# Exponential extension of a Gaussian SRAM failure tail

## Dimensional analysis

Let $X$ be the adverse shift of an SRAM cell margin, Gaussian with zero mean and standard deviation $s$. A cell fails when $X>zs$. Recursive blockade supplies the excesses above a lower threshold $ts$. Here $P(X>ts)$ is taken as known, without sampling or classifier error.

With $x=X/s$, the scale $s$ drops out of every probability. The error depends on two pure numbers, $t\ge0$ and $d=z-t>0$. Define

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\quad Q(t)=\int_t^\infty\varphi(x)\,dx,\quad m(t)=\frac{Q(t)}{\varphi(t)},\quad h(t)=\frac1{m(t)}.$$

The logarithmic slope of the density at $t$ is $-t$. An exponential excess law with this rate predicts $Q(t)e^{-td}$, so its ratio to the true tail is

$$R=\frac{Q(t)e^{-td}}{Q(t+d)}=\frac{m(t)}{m(t+d)}\,e^{d^2/2}.$$

## Limiting regimes

Substituting $x=t+v$ gives, for $t>0$,

$$m(t)=\int_0^\infty e^{-tv-v^2/2}\,dv=\frac1t-\frac1{t^3}+\frac3{t^5}+O(t^{-7}),$$

where the series follows for large $t$ by expanding $e^{-v^2/2}$. Since $e^{-v^2/2}<1$ for $v>0$, $m(t)<1/t$ and $h(t)>t$. Differentiation gives $m'=tm-1$ and $h'=h(h-t)$.

Because $\partial_d\ln R=h(t+d)-t>0$, the exponential law overestimates the tail for every $d>0$. The limits are:

| Regime | Result |
|---|---|
| $d\to0$, fixed $t$ | $\ln R=(h-t)d+\tfrac12h(h-t)d^2+O(d^3)$, with $h=h(t)$ |
| $d\to\infty$, fixed $t$ | $R=m(t)\,z\,e^{d^2/2}\,[1+z^{-2}+O(z^{-4})]$ |
| $t\to0$, fixed $d$ | $R=\dfrac{1}{2Q(d)}\left[1+t\left(h(d)-d-\sqrt{2/\pi}\right)+O(t^2)\right]$ |
| $t\to\infty$, fixed $d$ | $R=e^{d^2/2}\,[1+d/t-2d/t^3+O(t^{-4})]$ |

Keeping the first term of $m$ at both $t$ and $z$ gives the working formula

$$R\simeq\frac zt\,e^{(z-t)^2/2}.$$

## Crossovers

- **Distance:** the linear and quadratic terms of $\ln R$ are equal at $d=2m(t)$, which tends to $2/t$ for large $t$. The exponent $d^2/2$ reaches one at $d=\sqrt2$.
- **Threshold:** the leading forms $m(0)=\sqrt{\pi/2}$ and $1/t$ intersect at $t=\sqrt{2/\pi}$.

## Pareto shape

A generalized Pareto excess law has survival $(1+\xi y/\beta)^{-1/\xi}$ and reciprocal hazard $\beta+\xi y$, where $y=x-t$. Matching the Gaussian value and slope at $y=0$ gives

$$\beta=m(t),\qquad \xi=tm(t)-1=-\frac1{t^2}+\frac3{t^4}+O(t^{-6}).$$

The shape is negative at finite $t$ and tends to zero as $t\to\infty$. The matched law ends at $y=-\beta/\xi$, which grows as $t$.

## Blockade from 4σ to 5σ

For an assumed $s$ of 30 mV, the thresholds are 120 mV and 150 mV, and the exponential rate is 133 V⁻¹. The distance $d=1$ lies between the crossovers at 0.473 and $\sqrt2$.

| Quantity | Value |
|---|---|
| True tail $Q(z)$ | 2.87 × 10⁻⁷ |
| Exponential prediction, rate $t$ | 5.80 × 10⁻⁷ |
| Overestimate $R$ | 2.02 |
| Working formula for $R$ | 2.06 |
| Ratio to true tail with rate $h(t)$ | 1.61 |
| Matched Pareto shape $\xi$ | −0.0534 |
| Leading shape $-1/t^2$ | −0.0625 |
| Ratio to true tail with matched Pareto law | 0.920 |

The rate $h(t)$ matches the slope of $\ln Q$ and removes the linear term of $\ln R$, but leaves the curvature term. The matched Pareto law includes curvature and here underestimates the tail.

$z$ is varied at fixed $t=4$, and the ratio of each predicted tail to the true tail is plotted on a logarithmic scale. Both exponential laws increasingly overestimate the tail as $z$ moves away from $t$, the one with rate $h(t)$ less strongly, while the matched Pareto law falls progressively below it.

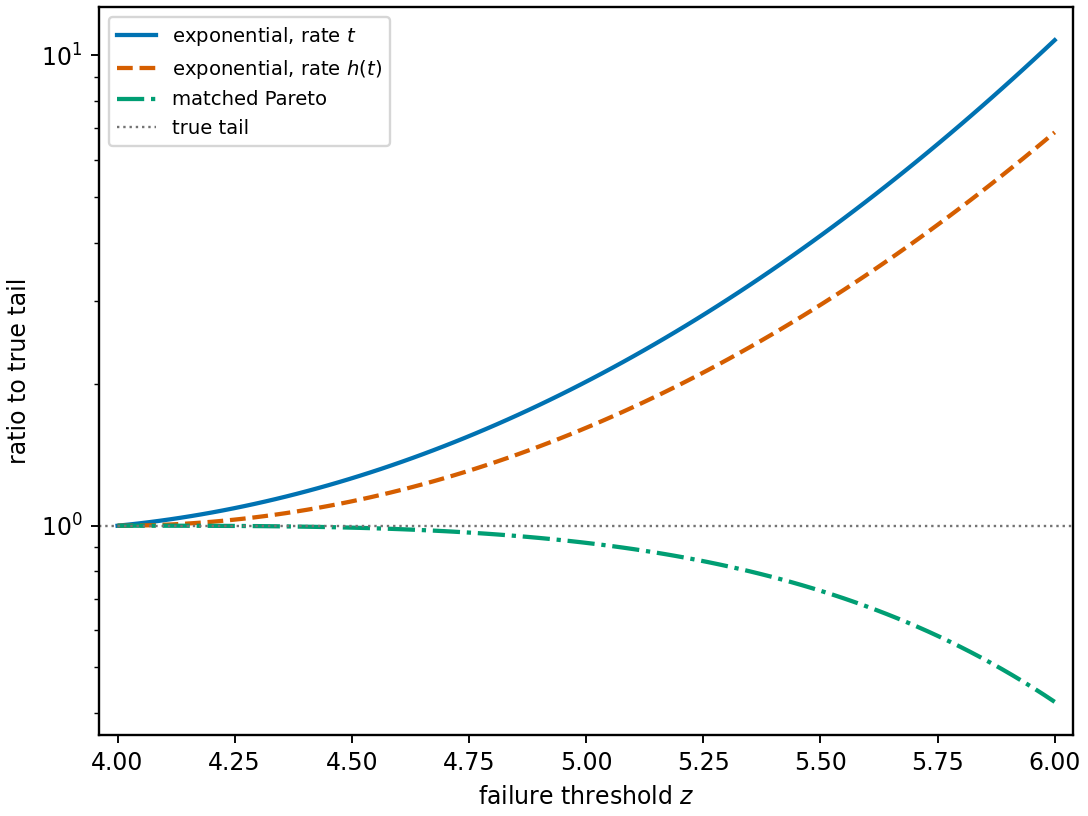

